# Weak-light calibration of a silicon photomultiplier: zero peak against mean charge

## Problem

A silicon photomultiplier is an array of avalanche-diode cells with a common output. It receives $M$ weak laser pulses, and the charge of each pulse is recorded. The mean number $\mu>0$ of primary detections per pulse is to be estimated, and from it the photon detection efficiency $\eta$. Two estimators are available:

- the **zero-peak estimator**, which uses the fraction of pulses without any avalanche;
- the **mean-charge estimator**, which uses the average charge and corrects it for a known cross-talk parameter $L$.

Derive the variance of each for large $M$, and decide which estimator is the more precise.

**Premises and conventions**

1. The photon number of a pulse is Poisson distributed with known mean $\bar n$. Different pulses are independent.
2. Each photon starts a primary avalanche with probability $\eta$, independently of the others, and starts at most one.
3. Each avalanche, primary or secondary, directly triggers a Poisson distributed number of further avalanches with mean $L$, where $0\le L<1$. These numbers are independent of each other and of the primaries. Thus $L$ is a mean number of direct successors; the probability of at least one direct successor is $1-e^{-L}$.
4. Every avalanche occurs in a cell that has not yet fired, and the whole cascade lies within the charge integration window.
5. Every avalanche contributes the same known charge $q_1$. The pedestal is subtracted, and there is no electronic noise.
6. There are no dark avalanches and no afterpulses in the window.

Let $N$ be the number of primaries in a pulse and $K$ the number of all avalanches, so that the charge is $Q=q_1K$. The symbols $\mathrm E$ and $\operatorname{Var}$ denote mean and variance.

## Solution

### (a) Distribution of the primaries

For a fixed photon number $n$, the generating function of $N$ is $(1-\eta+\eta s)^n$, because each photon independently contributes a factor $1-\eta+\eta s$. Averaging over the Poisson law of $n$ gives

$$
\mathrm E\,s^N=\sum_{n=0}^{\infty}e^{-\bar n}\frac{\bar n^{\,n}}{n!}(1-\eta+\eta s)^n
=e^{-\bar n}e^{\bar n(1-\eta+\eta s)}=e^{\eta\bar n(s-1)} .
$$

This is the generating function of a Poisson law with mean

$$
\mu=\eta\,\bar n .
$$

An estimate $\hat\mu$ therefore gives $\hat\eta=\hat\mu/\bar n$. Since $\bar n$ is a known constant, both efficiency variances are the corresponding variances of $\hat\mu$ divided by $\bar n^2$. The estimator that is more precise for $\mu$ is also more precise for $\eta$.

### (b) Zero-peak estimator

A cascade needs a primary to start it, and every primary counts as at least one avalanche. Hence $K=0$ exactly when $N=0$, and

$$
P_0=P(K=0)=P(N=0)=e^{-\mu}.
$$

The parameter $L$ does not enter. Let $n_0$ be the number of pulses with $K=0$, and let $\hat P_0=n_0/M$. The estimator is

$$
\hat\mu_0=-\ln\hat P_0\qquad(n_0\ge1).
$$

For $n_0=0$ the logarithm has no finite value, and $\hat\mu_0$ is then assigned some fixed finite number. This event has probability $(1-P_0)^M$, which tends to zero as $M\to\infty$, so the assignment does not affect the limiting distribution.

The pulses are independent, so $n_0$ is binomial and

$$
\mathrm E\,\hat P_0=P_0,\qquad \operatorname{Var}\hat P_0=\frac{P_0(1-P_0)}{M}.
$$

By the central limit theorem, $\sqrt M(\hat P_0-P_0)$ tends in distribution to a normal variable with mean zero and variance $P_0(1-P_0)$.

For $n_0\ge1$ the mean value theorem, applied to $-\ln x$, gives

$$
\hat\mu_0-\mu=-\ln\hat P_0+\ln P_0=-\frac{\hat P_0-P_0}{\xi},
$$

with $\xi$ between $\hat P_0$ and $P_0$. The law of large numbers gives $\hat P_0\to P_0$ in probability, hence also $\xi\to P_0$. Slutsky's theorem then permits $\xi$ to be replaced by $P_0$ in the limit. Therefore $\sqrt M(\hat\mu_0-\mu)$ tends to a normal variable with mean zero and variance

$$
V_0=\frac{1}{P_0^2}\,P_0(1-P_0)=\frac{1-P_0}{P_0}=e^{\mu}-1 .
$$

The large-sample variance of the zero-peak estimator is thus

$$
\boxed{\;\operatorname{Var}\hat\mu_0\simeq\frac{e^{\mu}-1}{M}\;}
$$

Here $\simeq$ means that the right-hand side is the variance of the limiting normal law after division by $M$.

### (c) Moments of one cross-talk cascade

**Lemma.** Let $S$ be Poisson distributed with mean $a$, and let $X=\sum_{i=1}^{S}Y_i$ with independent, identically distributed $Y_i$ that are independent of $S$ and have a finite second moment. Then

$$
\mathrm E X=a\,\mathrm E Y,\qquad \operatorname{Var}X=a\,\mathrm E Y^2 .
$$

*Proof.* For fixed $S$, the mean of $X$ is $S\,\mathrm EY$ and its variance is $S\operatorname{Var}Y$. The law of total expectation gives the first statement. The law of total variance gives

$$
\operatorname{Var}X=\mathrm E(S)\operatorname{Var}Y+\operatorname{Var}(S)(\mathrm EY)^2
=a\left[\operatorname{Var}Y+(\mathrm EY)^2\right]=a\,\mathrm EY^2,
$$

because the mean and variance of $S$ both equal $a$. $\square$

Let $T$ be the total number of avalanches descended from one primary, including that primary. Its law is the Borel law with parameter $L$. To obtain its moments without first assuming that they are finite, let $T_g$ count the avalanches up to generation $g$, with the primary as generation zero. Then $T_0=1$. For $g\ge1$, each direct successor of the primary starts its own cascade with $g-1$ further generations:

$$
T_g=1+\sum_{i=1}^{S}T_{g-1}^{(i)},\qquad S\ \text{Poisson with mean }L .
$$

Write $t_g=\mathrm ET_g$ and $v_g=\operatorname{Var}T_g$. The lemma gives

$$
t_g=1+L\,t_{g-1},\qquad v_g=L\left(v_{g-1}+t_{g-1}^2\right),\qquad t_0=1,\quad v_0=0 .
$$

The first recursion is a geometric sum,

$$
t_g=1+L+\dots+L^g\;\longrightarrow\;t=\frac1{1-L}.
$$

Since $t_{g-1}\le t$, the second recursion gives $v_g\le Lv_{g-1}+Lt^2$, so by induction $v_g\le Lt^2/(1-L)$, and the sequence is bounded. Let $v$ be the solution of the limiting equation

$$
v=L(v+t^2)\quad\Longrightarrow\quad v=\frac{L\,t^2}{1-L}=\frac{L}{(1-L)^3}.
$$

Subtracting this equation from the recursion gives

$$
|v_g-v|\le L\,|v_{g-1}-v|+L\,|t_{g-1}^2-t^2| .
$$

The last term tends to zero. The upper limit $d$ of $|v_g-v|$ is finite and obeys $d\le Ld$. As $L<1$, it follows that $d=0$ and $v_g\to v$.

Finally, $T_g$ increases to $T$ as $g$ grows. By monotone convergence the first and second moments of $T_g$ tend to those of $T$:

$$
\mathrm ET=\frac1{1-L},\qquad
\mathrm ET^2=v+t^2=\frac{L+(1-L)}{(1-L)^3}=\frac1{(1-L)^3}.
$$

### (d) Mean-charge estimator

The total number of avalanches in a pulse is the sum of the cascades of its primaries,

$$
K=\sum_{i=1}^{N}T^{(i)},\qquad N\ \text{Poisson with mean }\mu .
$$

A second use of the lemma, now with $a=\mu$ and $Y=T$, gives

$$
\mathrm EK=\frac{\mu}{1-L},\qquad \operatorname{Var}K=\frac{\mu}{(1-L)^3}.
$$

Let $\bar Q$ be the average charge over the $M$ pulses, and let $\bar K=\bar Q/q_1$. The mean of $\bar K$ is $\mu/(1-L)$, so the corrected estimator

$$
\hat\mu_Q=(1-L)\,\frac{\bar Q}{q_1}=(1-L)\bar K
$$

is unbiased. Because the pulses are independent, $\operatorname{Var}\bar K=\operatorname{Var}K/M$, and

$$
\operatorname{Var}\hat\mu_Q=\frac{(1-L)^2}{M}\,\frac{\mu}{(1-L)^3},
\qquad
\boxed{\;\operatorname{Var}\hat\mu_Q=\frac{\mu}{(1-L)M}\;}
$$

This holds for every $M\ge1$. Write $V_Q=\mu/(1-L)$ for the variance multiplied by $M$.

The correction removes the factor $1/(1-L)$ from the mean, but it does not remove the fluctuation of the cascade sizes. For $L>0$ the variance therefore remains above the value $\mu/M$ that counting the primaries themselves would give.

### (e) Comparison

For fixed $\mu$ and $L$ and large $M$, the zero-peak estimator has the smaller variance exactly when $V_0<V_Q$:

$$
\boxed{\;e^{\mu}-1<\frac{\mu}{1-L}\;}
$$

Subtracting $\mu$ from both sides separates the two losses of precision:

$$
e^\mu-1-\mu<\frac{\mu L}{1-L}.
$$

The left-hand side is the price of recording merely whether a pulse is empty. The right-hand side is the price of the cross-talk fluctuations in the charge.

**Crossover in light level.** Define

$$
f(\mu)=\frac{e^\mu-1}{\mu}=\sum_{n=0}^{\infty}\frac{\mu^n}{(n+1)!}
=1+\frac{\mu}{2}+\frac{\mu^2}{6}+\dots
$$

The criterion is $f(\mu)<1/(1-L)$. All coefficients of the series are positive, so $f$ increases strictly from its limit 1 at $\mu\to0$ and grows without bound. Two cases follow.

- For $L=0$ the criterion would require $f(\mu)<1$, which no $\mu>0$ satisfies. The mean charge is more precise at every light level.
- For $0<L<1$ there is one crossover $\mu_c$, defined by $f(\mu_c)=1/(1-L)$. The zero peak is more precise for $\mu<\mu_c$, and the mean charge for $\mu>\mu_c$.

The series also gives $f(\mu)>1+\mu/2$ for $\mu>0$. At the crossover this means $1/(1-L)>1+\mu_c/2$, hence

$$
\mu_c<\frac{2L}{1-L}.
$$

A light level at or above this bound can be assigned to the mean charge without solving for $\mu_c$.

**Crossover in cross-talk.** For a fixed light level, solving the criterion for $L$ gives

$$
L>L_c(\mu)=1-\frac{\mu}{e^\mu-1}.
$$

**Number of pulses.** If the two methods are to reach the same large-sample variance, their pulse numbers must have the ratio

$$
\frac{M_0}{M_Q}=\frac{V_0}{V_Q}=(1-L)\,f(\mu).
$$

For $\mu\to0$ this ratio tends to $1-L$, so the zero peak then saves the fraction $L$ of the pulses.

The zero peak needs fewer pulses than the mean charge for the same large-sample variance wherever the ratio $M_0/M_Q$, plotted against $\mu$ for four fixed values of $L$, lies below 1. The curve for $L=0$ stays above this level, while each of the others crosses it once, at a light level $\mu_c$ that rises with $L$.

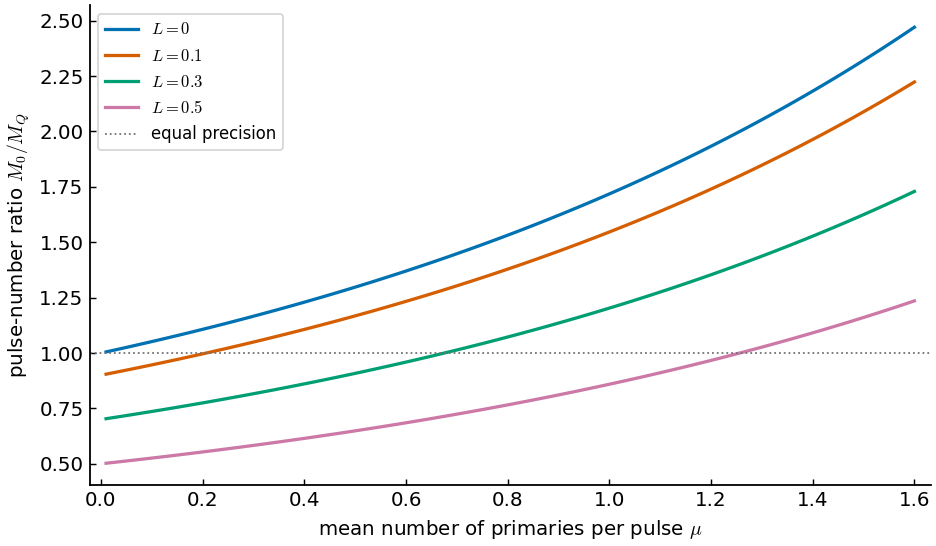

### (f) Effect of an error in the cross-talk parameter

The result of (d) uses the true $L$. Suppose instead that the correction is made with $L'=L+\delta$, where $\delta$ is fixed independently of the recorded pulses. The estimator $(1-L')\bar K$ has the bias

$$
(1-L')\frac{\mu}{1-L}-\mu=-\frac{\mu\,\delta}{1-L}
$$

and the variance $(1-L')^2\mu/[(1-L)^3M]$. Its mean square error is the squared bias plus the variance:

$$
\mathrm{MSE}_Q=\frac{\mu^2\delta^2}{(1-L)^2}+\frac{(1-L-\delta)^2\mu}{(1-L)^3M}.
$$

To compare errors of the same order, let $\delta=a/\sqrt M$ with fixed $a$. As $M\to\infty$,

$$
M\,\mathrm{MSE}_Q\longrightarrow\frac{\mu^2a^2}{(1-L)^2}+V_Q .
$$

The zero-peak estimator does not use $L$, and the mean square of its limiting law remains $V_0$. If $V_0>V_Q$, the advantage of the mean charge is therefore lost when

$$
|\delta|>\delta_c=\frac{1-L}{\mu}\sqrt{\frac{V_0-V_Q}{M}} .
$$

This threshold falls as $1/\sqrt M$: a longer calibration run demands a better known $L$.

### (g) Numerical illustration

A model silicon photomultiplier is calibrated at a vacuum wavelength of 405 nm with $\mu=$ 0.5, $L=$ 0.1 and $M=$ 100000 pulses. The mean pulse energy on the sensor is assumed to be $E_p=$ 6 eV.

**Efficiency.** The photon energy is $hc/\lambda=$ 3.06 eV, so the mean photon number is $\bar n=E_p\lambda/(hc)=$ 1.96. The model's efficiency is $\eta=\mu/\bar n=$ 0.255.

**Precision.** The formulas of (b) and (d) give the following values. The relative standard deviation is the same for $\hat\mu$ and $\hat\eta$.

| Quantity | Zero peak | Mean charge |
|---|---:|---:|
| Variance of $\hat\mu$ times $M$ | 0.649 | 0.556 |
| Standard deviation of $\hat\mu$ | 0.00255 | 0.00236 |
| Relative standard deviation, percent | 0.509 | 0.471 |
| Standard deviation of $\hat\eta$ | 0.00130 | 0.00120 |

The criterion for the zero peak would require 0.649 to be less than 0.556. It is not satisfied, so **the mean-charge estimator is the more precise one here**. For equal variance the zero-peak method needs 1.17 times as many pulses.

**Position of the crossover.** At this $L$ the crossover lies at $\mu_c=$ 0.207, below the bound $2L/(1-L)=$ 0.222. The chosen $\mu$ exceeds both. At this $\mu$ the zero peak would win for $L$ above $L_c=$ 0.229.

**Check of the large-sample variance.** For a smaller run of 400 pulses, the variance of $-\ln(n_0/M)$ can be summed directly over the binomial law, conditional on $n_0\ge1$. Multiplied by the number of pulses it is 0.652, which agrees with $V_0=$ 0.649 within one percent.

**Required knowledge of $L$.** With the stated $M$, the threshold of (f) is $\delta_c=$ 0.00174. In the large-sample approximation of (f), the decision for the mean charge holds if $|\delta|<\delta_c$; for $|\delta|>\delta_c$ the zero-peak estimator has the smaller mean square error.